Dear colleague,

The particle size that deposits most slowly on your horizontal surface is fixed by a balance of slopes, so settling and diffusion need not contribute equally there. If the deposition velocity is a settling term $v_s\propto d^{\,p}$ plus a diffusion term $v_D\propto d^{-q}$, its minimum lies where

$$\frac{v_s}{v_D}=\frac{q}{p}.$$

With $v_D\propto D^{2/3}$ this ratio is $1/3$ for continuum drag and $4/3$ for free-molecular drag. Below I derive the exponents, the minimum and its width, and then apply them to a model of alumina particles in argon at low pressure.

## Premises and conventions

The surface faces upward and $z$ is the height above it. Gravity $g$ acts toward the surface. The deposition velocity is the particle flux into the surface divided by the concentration $c_\infty$ outside the diffusion layer, and it is counted positive toward the surface.

1. The particles are spheres of diameter $d$, dilute enough not to influence each other or the gas. Their density exceeds that of the gas by $\Delta\rho$, the same for all sizes.
2. Drag is linear in the velocity relative to the gas, with friction coefficient $f(d)$. Particle inertia is left out of the transport equation.
3. The temperature $T$ is uniform, and no electric force acts.
4. The gas flows steadily toward the surface as an incompressible, axisymmetric stagnation flow without slip. The diffusion layer lies within the region where the leading terms of this flow in $z$ suffice.
5. Every particle that reaches the surface stays there, so $c=0$ at $z=0$. The particle radius is set to zero in this boundary condition.
6. The deposition velocity is approximated by the sum $v_d=v_s+v_D$, where each term is calculated with the other mechanism switched off.

## Settling and diffusion from one friction coefficient

The weight less buoyancy is $\pi d^3\Delta\rho\,g/6$. Setting it equal to the drag $f v_s$ gives

$$v_s=\frac{\pi\,\Delta\rho\, g\, d^3}{6f}.$$

The Einstein relation, valid for linear drag in thermal equilibrium, gives $D=k_BT/f$. Both terms therefore follow from $f(d)$.

**Continuum drag.** For a sphere much larger than the mean free path, moving at low Reynolds number without slip, Stokes' law is $f=3\pi\eta d$, with gas viscosity $\eta$. Hence

$$v_s=\frac{\Delta\rho\,g\,d^2}{18\eta},\qquad D=\frac{k_BT}{3\pi\eta d}.$$

**Free-molecular drag.** Let the sphere be much smaller than the mean free path, so that arriving molecules have the undisturbed Maxwell distribution. Let them reflect specularly, and let the sphere move at a speed $U$ much smaller than the mean molecular speed $\bar c=\sqrt{8k_BT/(\pi m)}$. Here $m$ is the molecular mass, $n_g$ the number density and $\rho_g=n_gm$ the mass density of the gas.

Consider a surface element whose outward normal makes the angle $\theta$ with the motion. Seen from the sphere, the gas approaches this element with mean normal velocity $u=U\cos\theta$. A molecule with normal speed $v$ transfers the momentum $2mv$, and such molecules arrive at the rate $n_g v\,\phi(v-u)\,dv$ per area, where $\phi$ is the one-dimensional Maxwell distribution. The pressure is

$$\Pi(u)=2n_gm\int_0^\infty v^2\,\phi(v-u)\,dv .$$

Differentiate at $u=0$ and integrate by parts:

$$\Pi'(0)=-2n_gm\int_0^\infty v^2\phi'(v)\,dv=4n_gm\int_0^\infty v\,\phi(v)\,dv=4n_gm\,\frac{\bar c}{4}=\rho_g\bar c .$$

The constant pressure $\Pi(0)$ exerts no net force on a closed surface. The part linear in $U$ gives, after projection onto the direction of motion,

$$F=\rho_g\bar c\,U\int\cos^2\theta\,dA
=\rho_g\bar c\,U\;2\pi\frac{d^2}{4}\int_0^\pi\cos^2\theta\sin\theta\,d\theta
=\frac{\pi}{3}\,d^2\rho_g\bar c\,U .$$

So $f=\pi d^2\rho_g\bar c/3$, and

$$v_s=\frac{\Delta\rho\,g\,d}{2\rho_g\bar c},\qquad D=\frac{3k_BT}{\pi d^2\rho_g\bar c}.$$

## Why the diffusion term varies as $D^{2/3}$

Absence of slip makes the radial gas velocity vanish at the surface. Its leading term is $u_r=\beta r z$, with a constant $\beta>0$ set by the flow. Incompressibility requires

$$\frac{\partial u_z}{\partial z}=-\frac1r\frac{\partial(r u_r)}{\partial r}=-2\beta z,$$

and with $u_z=0$ at the surface this gives $u_z=-\beta z^2$.

Seek a concentration $c(z)$ that does not depend on $r$. Radial diffusion then vanishes. Since the gas velocity has zero divergence, the steady balance is

$$D\,c''+\beta z^2c'=0 .$$

One integration gives $c'(z)=c'(0)\exp[-\beta z^3/(3D)]$. A second integration, from $c(0)=0$ to $c_\infty$, gives

$$c_\infty=c'(0)\int_0^\infty e^{-\beta z^3/(3D)}dz
=c'(0)\,\ell\,\Gamma(4/3),\qquad \ell=\left(\frac{3D}{\beta}\right)^{1/3}.$$

The substitution $z=\ell t$ was used here, together with $\int_0^\infty e^{-t^3}dt=\Gamma(4/3)$. The flux into the surface is $D\,c'(0)$, so

$$v_D=\frac{D}{\ell\,\Gamma(4/3)}=\frac{1}{\Gamma(4/3)}\left(\frac{\beta}{3}\right)^{1/3}D^{2/3}.$$

The flow constant $\beta$ does not depend on particle size. The exponents are therefore:

| Drag | $f$ | $v_s$ | $D$ | $v_D$ | $p$ | $q$ | $q/p$ |
|---|---|---|---|---|---|---|---|
| continuum | $d$ | $d^2$ | $d^{-1}$ | $d^{-2/3}$ | 2 | 2/3 | 1/3 |
| free-molecular | $d^2$ | $d$ | $d^{-2}$ | $d^{-4/3}$ | 1 | 4/3 | 4/3 |

## The minimum

Write $v_d=Ad^{\,p}+Bd^{-q}$ with positive $A,B,p,q$. Differentiate with respect to $\ln d$:

$$\frac{dv_d}{d\ln d}=pAd^{\,p}-qBd^{-q}=p\,v_s-q\,v_D .$$

The second derivative, $p^2v_s+q^2v_D$, is positive at every size. Also, $v_d$ grows without bound for $d\to0$ and for $d\to\infty$. There is thus one stationary point, and it is the global minimum. Setting the slope to zero gives $v_s/v_D=q/p$, or

$$d_*=\left(\frac{qB}{pA}\right)^{1/(p+q)},\qquad
v_d(d_*)=\left(1+\frac pq\right)v_s(d_*)=\left(1+\frac qp\right)v_D(d_*).$$

Compare this with the size $d_\times=(B/A)^{1/(p+q)}$ at which the two terms are equal. The ratio $d_*/d_\times=(q/p)^{1/(p+q)}$ is $(1/3)^{3/8}=$ 0.662 for continuum drag and $(4/3)^{3/7}=$ 1.13 for free-molecular drag. The minimum lies below the crossing in the first case and above it in the second.

## Between the two drag limits

Let $f$ be smooth, with local exponent $\nu=d\ln f/d\ln d$ that does not increase with $d$ and stays between 2 and 1. From $v_s\propto d^3/f$ and $v_D\propto f^{-2/3}$, the local exponents are $p=3-\nu$ and $q=2\nu/3$. The slope vanishes where

$$\frac{v_s}{v_D}=\frac{2\nu}{3(3-\nu)} .$$

The right side increases with $\nu$, so it lies between $1/3$ and $4/3$ and does not increase with $d$. The left side has the logarithmic slope $p+q=3-\nu/3$, which is at least $7/3$, so it rises from zero to infinity. The two sides meet once. Below that size $v_d$ falls and above it $v_d$ rises, so the meeting point is the minimum.

## How broad the minimum is

Let $x=\ln(d/d_*)$. At the minimum, settling supplies the fraction $q/(p+q)$ of $v_d$ and diffusion the fraction $p/(p+q)$. Therefore

$$\frac{v_d(d)}{v_d(d_*)}=\frac{q\,e^{px}+p\,e^{-qx}}{p+q}=1+\frac{pq}{2}x^2+O(x^3).$$

The product $pq$ equals $4/3$ in both drag limits. The two minima thus have the same curvature on a logarithmic size axis, although their balance of terms differs.

## Testing the sum against the layer equation

Premise 6 can be tested within the same flow model. With settling and diffusion acting together, the particles have the downward drift $\beta z^2+v_s$. Adding the uniform velocity $v_s$ leaves the divergence zero, so

$$D\,c''+(\beta z^2+v_s)\,c'=0 .$$

The same two integrations, with $z=\ell t$ and $\lambda=v_s\ell/D=v_s/[v_D\Gamma(4/3)]$, give the joint deposition velocity

$$v_J=\frac{v_D\,\Gamma(4/3)}{J(\lambda)},\qquad J(\lambda)=\int_0^\infty e^{-t^3-\lambda t}dt .$$

This reduces to $v_D$ for $v_s\to0$ and to $v_s$ for $\beta\to0$, as the sum does. Between these limits the two expressions can differ.

To locate the minimum of $v_J$, use $v_D\propto d^{-q}$ and $\lambda\propto d^{\,p+q}$:

$$\frac{d\ln v_J}{d\ln d}=-q+(p+q)\,\lambda\langle t\rangle ,$$

where the average is taken with weight $e^{-t^3-\lambda t}$. In terms of $y=\lambda t$, the quantity $\lambda\langle t\rangle$ is the mean of $y$ with weight $e^{-y-y^3/\lambda^3}$. Its derivative with respect to $\lambda$ is $3/\lambda^4$ times the covariance of $y$ and $y^3$. That covariance is positive because both functions increase. Hence $\lambda\langle t\rangle$ rises steadily, from 0 to 1, and $v_J$ has one minimum, at $\lambda\langle t\rangle=q/(p+q)$.

For free-molecular drag the target value is $4/7$. At the size $d_*$ given by the sum, $\lambda\langle t\rangle=$ 0.535, which is below $4/7$. At 1.1 $d_*$ it is 0.615, which is above. The minimum of the joint equation therefore lies between $d_*$ and 1.1 $d_*$.

## Illustration: model alumina particles in argon

Take argon at 1000 Pa and 300 K, with atomic mass 39.95 amu and $g=$ 9.81 m/s². The particle model has an assumed density excess $\Delta\rho=$ 4000 kg/m³. The flow has an assumed constant $\beta=$ 1000 m⁻¹s⁻¹. To check the drag regime, I treat the gas atoms as hard spheres with an assumed diameter $\sigma=$ 0.36 nm. The results below belong to this model.

The ideal-gas law gives $\rho_g=mP/(k_BT)=$ 0.0160 kg/m³, and the mean molecular speed is $\bar c=$ 399 m/s. Insert the free-molecular expressions into $v_s/v_D=4/3$ and solve for the diameter:

$$d_*=\left[\frac{8}{3\,\Gamma(4/3)}\left(\frac{\beta}{3}\right)^{1/3}\left(\frac{3k_BT}{\pi}\right)^{2/3}\frac{(\rho_g\bar c)^{1/3}}{\Delta\rho\,g}\right]^{3/7}.$$

The numbers are:

| Quantity at the minimum | Value |
|---|---|
| diameter $d_*$ | 76.0 nm |
| diffusion coefficient $D$ | 1.07 × 10⁻⁷ m²/s |
| settling velocity $v_s$ | 0.234 mm/s |
| diffusion velocity $v_D$ | 0.175 mm/s |
| sum $v_d$ | 0.409 mm/s |
| ratio $v_s/v_D$ | 1.33 |

Three lengths check the premises. The hard-sphere mean free path $k_BT/(\sqrt2\,\pi\sigma^2P)$ is 7190 nm, or 94.6 particle diameters, which places the particle in the free-molecular regime. The diffusion length $\ell$ is 0.685 mm, or 95.2 mean free paths, so the gas in the layer can be treated as a continuum. The thermal stopping length $\sqrt{m_pk_BT}/f$, with particle mass $m_p=\pi d_*^3(\Delta\rho+\rho_g)/6$, is 1600 nm. This is less than a hundredth of $\ell$, consistent with leaving inertia out of the layer equation.

The joint layer equation gives $v_J=$ 0.331 mm/s at the same diameter, so the sum is larger by the factor 1.23. Its estimate of the size is closer, as the bracket from $d_*$ to 1.1 $d_*$ shows.

The particle diameter $d$ is varied in the figure, which shows $v_s$, $v_D$, their sum $v_d$ and the joint velocity $v_J$ for free-molecular drag in argon at 1000 Pa and 300 K, with $\Delta\rho=$ 4000 kg/m³ and $\beta=$ 1000 m⁻¹s⁻¹ held fixed. The minimum of the sum, marked $d_*$, lies at a larger diameter than the crossing of $v_s$ and $v_D$. The joint curve runs below the sum and has its minimum slightly to the right of $d_*$.

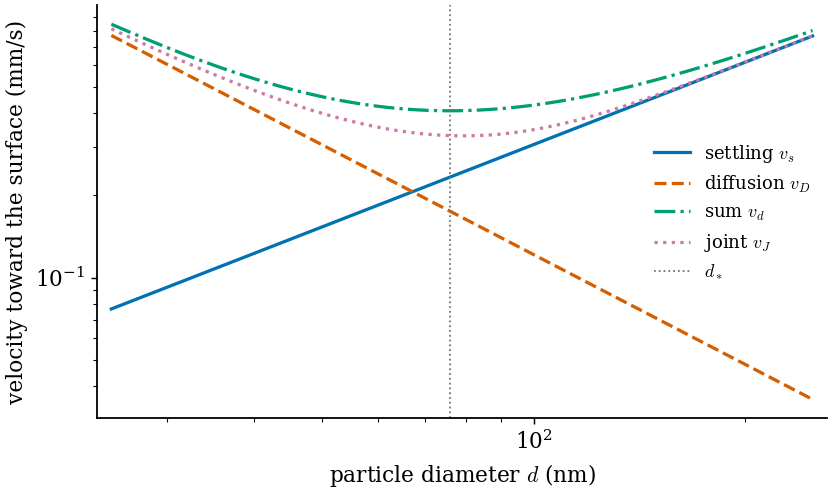

Halving the diameter from $d_*$ multiplies the summed velocity by 1.37, and doubling it multiplies the velocity by 1.31. At fixed $T$ and $\beta$, $\rho_g\bar c\propto P$ gives $d_*\propto P^{1/7}$. Doubling your argon pressure under these conditions, while the drag remains free-molecular, shifts the slowest-depositing size by the factor 1.10.